\section{Silicide growth limited by emitted self-interstitials}

\subsection{Result}

A spherical silicide precipitate of radius $r$ grows in silicon from dissolved metal M. Each metal atom that precipitates emits $b$ silicon self-interstitials, where $b>0$ is an average and need not be an integer. If metal transport is fast and the self-interstitials far from the sphere are at equilibrium, the sphere consumes metal at the stationary rate
\begin{equation}
J=\frac{4\pi r D_I C_I^{\mathrm{eq}}}{b}\left(S^{1/b}-1\right),
\qquad S=\frac{C_M}{C_M^{\mathrm{eq}}}.
\label{eq:result}
\end{equation}
Here $J$ counts metal atoms per unit time and is positive for growth. $D_I$ is the diffusion coefficient of the self-interstitials, and $C_I^{\mathrm{eq}}$ is their equilibrium concentration in silicon. $C_M$ is the concentration of dissolved metal far from the sphere. $C_M^{\mathrm{eq}}$ is the metal concentration that coexists with the silicide across a flat interface when the self-interstitials have the concentration $C_I^{\mathrm{eq}}$. All concentrations are numbers per unit volume.

The diffusion coefficient of the metal does not appear in \eqref{eq:result}. The metal enters through its supersaturation $S$, raised to the power $1/b$.

\subsection{Premises}

\begin{enumerate}
\item \emph{Geometry.} One sphere of fixed radius $r$ lies in an unbounded, isotropic silicon crystal. The distance from its centre is $\rho$.
\item \emph{No nearby sinks.} The crystal contains no dislocations, and self-interstitials do not recombine with vacancies around the sphere. Nor do they cluster, react with impurities or become trapped at them. They are taken as conserved at every finite $\rho>r$. Far away, $C_I\to C_I^{\mathrm{eq}}$.
\item \emph{Dilute solutions.} Metal and self-interstitials are dilute, with constant activity coefficients. Temperature, electrostatic potential and Fermi level are uniform and equal to those of the reference equilibrium that defines $C_M^{\mathrm{eq}}$ and $C_I^{\mathrm{eq}}$.
\item \emph{Local equilibrium.} The reaction at the interface is fast enough to be in equilibrium there. Interface energy and elastic energy are left out of its free energy.
\item \emph{Stationary diffusion.} The concentration profiles around the sphere do not change with time.
\item \emph{Fast metal transport.} The metal concentration at the interface equals $C_M$.
\end{enumerate}

Premises 5 and 6 are relaxed after the proof. This yields a measure of the transient and a bound on the effect of finite metal transport.

\subsection{Proof}

\paragraph{Step 1: the reaction and the number $b$.}
Let the silicide have the composition MSi$_x$. One metal atom precipitates by the reaction
\begin{equation}
\mathrm{M}+(x+b)\,\mathrm{Si}_{\mathrm{lattice}}
\;\rightleftharpoons\;
\mathrm{MSi}_x+b\,\mathrm{I},
\label{eq:reaction}
\end{equation}
where I is a self-interstitial. Silicon is conserved, since $x$ atoms enter the silicide and $b$ atoms leave as interstitials.

The value of $b$ follows from volumes if emission of self-interstitials provides all the space for the silicide. Let $\Omega_p$ be the silicide volume per metal atom and $\Omega_{\mathrm{Si}}$ the volume per atom of the silicon lattice. The new silicide occupies a region that held $\Omega_p/\Omega_{\mathrm{Si}}$ silicon atoms. Of these, $x$ are built into the silicide, and the rest must leave:
\begin{equation}
b=\frac{\Omega_p}{\Omega_{\mathrm{Si}}}-x .
\label{eq:b}
\end{equation}
The derivation of \eqref{eq:result} uses $b$ itself and holds for any positive value.

\paragraph{Step 2: equilibrium at the interface.}
Let $\mu_{\mathrm{Si}}$ be the chemical potential of lattice silicon and $g_p$ the free energy of the silicide per metal atom. At equilibrium with the lattice, a self-interstitial has the chemical potential $\mu_{\mathrm{Si}}$. In the dilute solution, therefore,
\begin{equation}
\mu_I=\mu_{\mathrm{Si}}+k_BT\ln\frac{C_I}{C_I^{\mathrm{eq}}}.
\label{eq:muI}
\end{equation}
For the metal, the reference state is coexistence with the silicide at $C_I=C_I^{\mathrm{eq}}$. In that state $\mu_I=\mu_{\mathrm{Si}}$, and equilibrium of \eqref{eq:reaction} requires $\mu_M=g_p-x\mu_{\mathrm{Si}}$. At another metal concentration $C_M(r)$ at the interface,
\begin{equation}
\mu_M=g_p-x\mu_{\mathrm{Si}}+k_BT\ln\frac{C_M(r)}{C_M^{\mathrm{eq}}}.
\label{eq:muM}
\end{equation}
The free-energy change of \eqref{eq:reaction} per metal atom is products minus reactants:
\begin{align}
\Delta G&=g_p+b\mu_I-\mu_M-(x+b)\mu_{\mathrm{Si}}\nonumber\\
&=b\,k_BT\ln\frac{C_I(r)}{C_I^{\mathrm{eq}}}
-k_BT\ln\frac{C_M(r)}{C_M^{\mathrm{eq}}}.
\label{eq:dG}
\end{align}
The terms in $g_p$ and $\mu_{\mathrm{Si}}$ cancel when \eqref{eq:muI} and \eqref{eq:muM} are inserted. Local equilibrium means $\Delta G=0$, so
\begin{equation}
\frac{C_I(r)}{C_I^{\mathrm{eq}}}
=\left(\frac{C_M(r)}{C_M^{\mathrm{eq}}}\right)^{1/b}.
\label{eq:massaction}
\end{equation}
By premise 6, $C_M(r)=C_M$, and the right-hand side becomes $S^{1/b}$. The supersaturation of metal thus sets a supersaturation of self-interstitials at the interface.

\paragraph{Step 3: diffusion away from the sphere.}
For stationary, spherically symmetric diffusion without sources or sinks,
\begin{equation}
\frac{D_I}{\rho^2}\frac{d}{d\rho}
\left(\rho^2\frac{dC_I}{d\rho}\right)=0,
\qquad \rho>r .
\label{eq:laplace}
\end{equation}
One integration makes $\rho^2\,dC_I/d\rho$ constant. A second gives $C_I=A+B/\rho$. The distant condition fixes $A=C_I^{\mathrm{eq}}$, and the value at the interface fixes $B=r[C_I(r)-C_I^{\mathrm{eq}}]$. Hence
\begin{equation}
C_I(\rho)=C_I^{\mathrm{eq}}
+\left[C_I(r)-C_I^{\mathrm{eq}}\right]\frac{r}{\rho}.
\label{eq:profile}
\end{equation}
The number of self-interstitials that cross a sphere of radius $\rho$ outward per unit time is
\begin{equation}
J_I=-4\pi\rho^2D_I\frac{dC_I}{d\rho}
=4\pi rD_I\left[C_I(r)-C_I^{\mathrm{eq}}\right].
\label{eq:outflow}
\end{equation}
It does not depend on $\rho$, as conservation requires.

\paragraph{Step 4: balance of emission and outflow.}
The precipitate emits $bJ$ self-interstitials per unit time. In the stationary state they all diffuse away, so $bJ=J_I$. Inserting \eqref{eq:massaction} with $C_M(r)=C_M$ into \eqref{eq:outflow} gives
\begin{equation}
bJ=4\pi rD_IC_I^{\mathrm{eq}}\left(S^{1/b}-1\right).
\end{equation}
Division by $b$ yields \eqref{eq:result}. This completes the proof.

Step 4 gives the rate plotted here against $S$, in units of $4\pi rD_IC_I^{\mathrm{eq}}$, with $b$ held fixed at 1/2, 1 and 2. At large $S$ each curve approaches a straight line of slope $1/b$ on the logarithmic axes. At every supersaturation shown, the sphere consumes metal faster when $b$ is smaller.

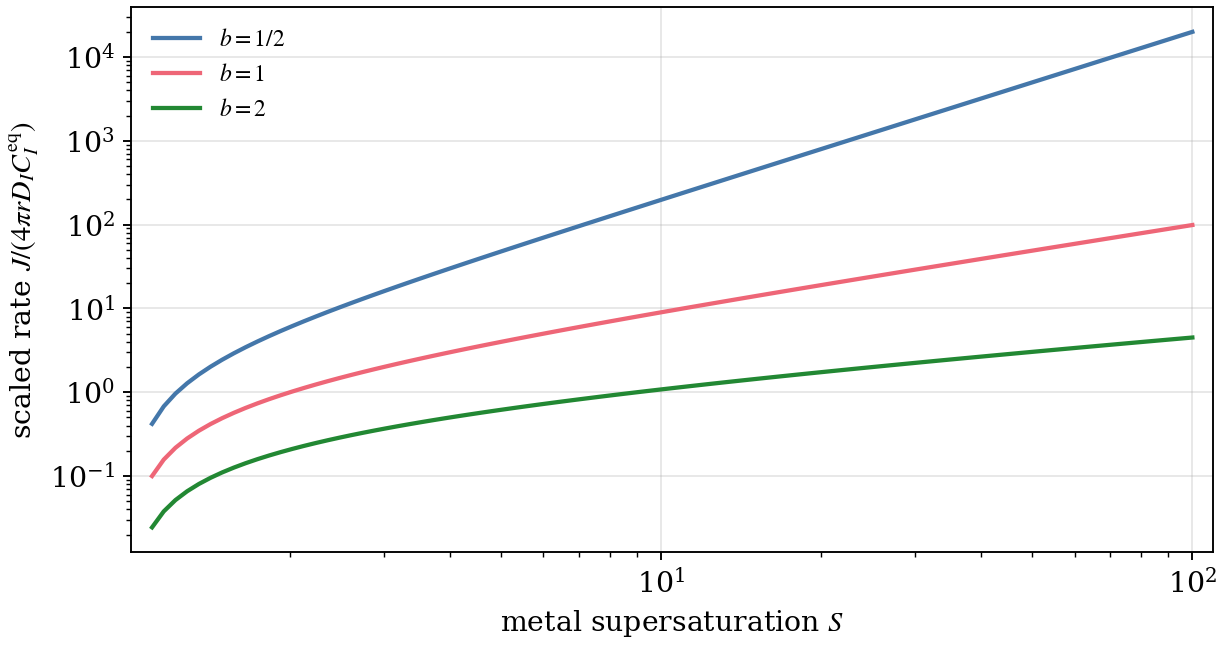

\subsection{Consequences for the driving force}

At $S=1$ the rate is zero. For $S<1$ it is negative: the precipitate dissolves and takes up $b$ self-interstitials per metal atom released. Near $S=1$, the expansion $S^{1/b}-1=(S-1)/b+O((S-1)^2)$ gives
\begin{equation}
J=\frac{4\pi rD_IC_I^{\mathrm{eq}}}{b^2}(S-1)+O\!\left((S-1)^2\right).
\end{equation}
One factor $1/b$ comes from the number of interstitials to be removed per metal atom. The other comes from the interstitial supersaturation that a given metal supersaturation sustains.

\subsection{Finite metal transport}

Let the metal diffuse with coefficient $D_M$ under the same conditions of geometry, conservation and stationarity. Write $s=C_M(r)/C_M^{\mathrm{eq}}$ for the supersaturation at the interface, and take $S>1$. The solution of Step 3, applied to inward flow, gives $J=4\pi rD_MC_M^{\mathrm{eq}}(S-s)$. The interstitial balance gives $J=4\pi rD_IC_I^{\mathrm{eq}}(s^{1/b}-1)/b$. Equating the two,
\begin{equation}
S-s=\kappa\left(s^{1/b}-1\right),
\qquad
\kappa=\frac{D_IC_I^{\mathrm{eq}}}{b\,D_MC_M^{\mathrm{eq}}}.
\label{eq:coupled}
\end{equation}
The left-hand side falls with $s$ and the right-hand side rises. At $s=1$ the left-hand side is larger, and at $s=S$ the right-hand side is larger. There is thus one positive solution, and it satisfies $1<s<S$. Since $s<S$, equation \eqref{eq:coupled} also gives
\begin{equation}
0<S-s<\kappa\left(S^{1/b}-1\right).
\label{eq:sbound}
\end{equation}
At fixed $S$ and $b$, $s$ tends to $S$ as $\kappa\to0$. This is the meaning of fast metal transport.

For $0<b\le1$, a bound on the rate follows. By the mean value theorem there is a $\xi$ between $s$ and $S$ with
\begin{equation}
S^{1/b}-s^{1/b}=\frac{1}{b}\,\xi^{1/b-1}(S-s)
\le\frac{1}{b}\,S^{1/b-1}(S-s),
\end{equation}
because the exponent $1/b-1$ is not negative. Let $J_\infty$ denote the rate \eqref{eq:result} and $J$ the rate with finite $D_M$. Division by $S^{1/b}-1$ and use of \eqref{eq:sbound} give
\begin{equation}
0<1-\frac{J}{J_\infty}
=\frac{S^{1/b}-s^{1/b}}{S^{1/b}-1}
<\frac{\kappa}{b}\,S^{1/b-1}.
\label{eq:Jbound}
\end{equation}

The opposite limit serves as a comparison. If the self-interstitials at the interface were held at $C_I^{\mathrm{eq}}$, equation \eqref{eq:massaction} would give $s=1$, and metal diffusion would set the rate
\begin{equation}
J_M=4\pi rD_MC_M^{\mathrm{eq}}(S-1).
\label{eq:JM}
\end{equation}

\subsection{Approach to the stationary state}

Let the self-interstitials have the concentration $C_I^{\mathrm{eq}}$ everywhere outside the sphere at $t=0$. From then on, let the interface be held at $C_I(r)=C_I^{\mathrm{eq}}S^{1/b}$. The function $u=\rho(C_I-C_I^{\mathrm{eq}})$ obeys the one-dimensional diffusion equation $\partial u/\partial t=D_I\,\partial^2u/\partial\rho^2$. Its bounded solution with these conditions gives
\begin{equation}
C_I(\rho,t)=C_I^{\mathrm{eq}}
+\left[C_I(r)-C_I^{\mathrm{eq}}\right]\frac{r}{\rho}\,
\mathrm{erfc}\!\left(\frac{\rho-r}{2\sqrt{D_It}}\right).
\label{eq:transient}
\end{equation}
At $\rho=r$ the complementary error function is 1. At $t\to0$ with $\rho>r$ it is 0, so both conditions are met. The derivative at $\rho=r$ gives the outflow
\begin{equation}
J_I(t)=4\pi rD_I\left[C_I(r)-C_I^{\mathrm{eq}}\right]
\left(1+\frac{r}{\sqrt{\pi D_It}}\right).
\label{eq:transientflux}
\end{equation}
The second term in the last bracket is the fractional excess over the stationary rate. It decays as $t^{-1/2}$.

\subsection{Growth of the radius}

Each precipitated metal atom adds the volume $\Omega_p$, so $4\pi r^2\,dr/dt=\Omega_pJ$. If the stationary rate is applied at each instantaneous radius and $S$ is held constant, \eqref{eq:result} gives
\begin{equation}
r\frac{dr}{dt}=K,\qquad
K=\frac{\Omega_pD_IC_I^{\mathrm{eq}}}{b}\left(S^{1/b}-1\right).
\end{equation}
Integration from the initial radius $r_0$ yields
\begin{equation}
r^2=r_0^2+2Kt .
\label{eq:parabola}
\end{equation}

\subsection{Numerical illustration: Cu$_3$Si in dislocation-free silicon}

A model crystal without dislocations is held at 973 K for 3600 s. It contains a Cu$_3$Si sphere of initial radius 50 nm, and the copper supersaturation is kept at $S=$ 30. The material parameters below are assumed values for this model at the stated temperature.

\begin{center}
\begin{tabular}{lll}
Assumed parameter & Value & Unit\\
\hline
$\Omega_{\mathrm{Si}}$ & 0.02 & nm$^3$\\
$\Omega_p$, per copper atom & 0.017 & nm$^3$\\
$D_I$ & 3 × 10⁻⁸ & cm$^2$\,s$^{-1}$\\
$C_I^{\mathrm{eq}}$ & 10⁷ & cm$^{-3}$\\
$D_M$ & 3 × 10⁻⁵ & cm$^2$\,s$^{-1}$\\
$C_M^{\mathrm{eq}}$ & 10¹⁶ & cm$^{-3}$
\end{tabular}
\end{center}

\paragraph{Emission number.}
For Cu$_3$Si, $x=1/3$. Equation \eqref{eq:b} gives $b=$ 0.517 self-interstitials per copper atom. This lies between 0 and 1, so the bound \eqref{eq:Jbound} applies.

\paragraph{Interface.}
Equation \eqref{eq:massaction} gives a self-interstitial supersaturation $S^{1/b}=$ 723, which corresponds to a concentration of 7.23 × 10⁹ cm$^{-3}$ at the interface. By \eqref{eq:muI}, the chemical potential of the self-interstitials there exceeds that of lattice silicon by $k_BT\ln S/b=$ 0.552 eV.

\paragraph{Rate.}
Equation \eqref{eq:result} gives a mean consumption of 0.0263 copper atoms per second. At this stationary rate, the sphere takes up 94.8 copper atoms during the hold. Equation \eqref{eq:parabola} gives a fractional increase of $r^2$ of 2.05 × 10⁻⁶.

\paragraph{Check of the premises.}
The bound \eqref{eq:Jbound} limits the fractional reduction of the rate by finite copper transport to less than 9.02 × 10⁻¹¹. At the end of the hold, the transient term in \eqref{eq:transientflux} is 2.71 × 10⁻⁴. Both are below one hundredth, so the stationary, fast-metal rate describes the model at that time to within these corrections.

\paragraph{Comparison.}
With self-interstitials held at equilibrium at the interface, \eqref{eq:JM} would give 5.47 × 10⁸ copper atoms per second. The ratio of the interstitial-limited rate to this value is 4.82 × 10⁻¹¹. In the model, removal of the emitted self-interstitials, and not the supply of copper, sets the growth rate of the silicide.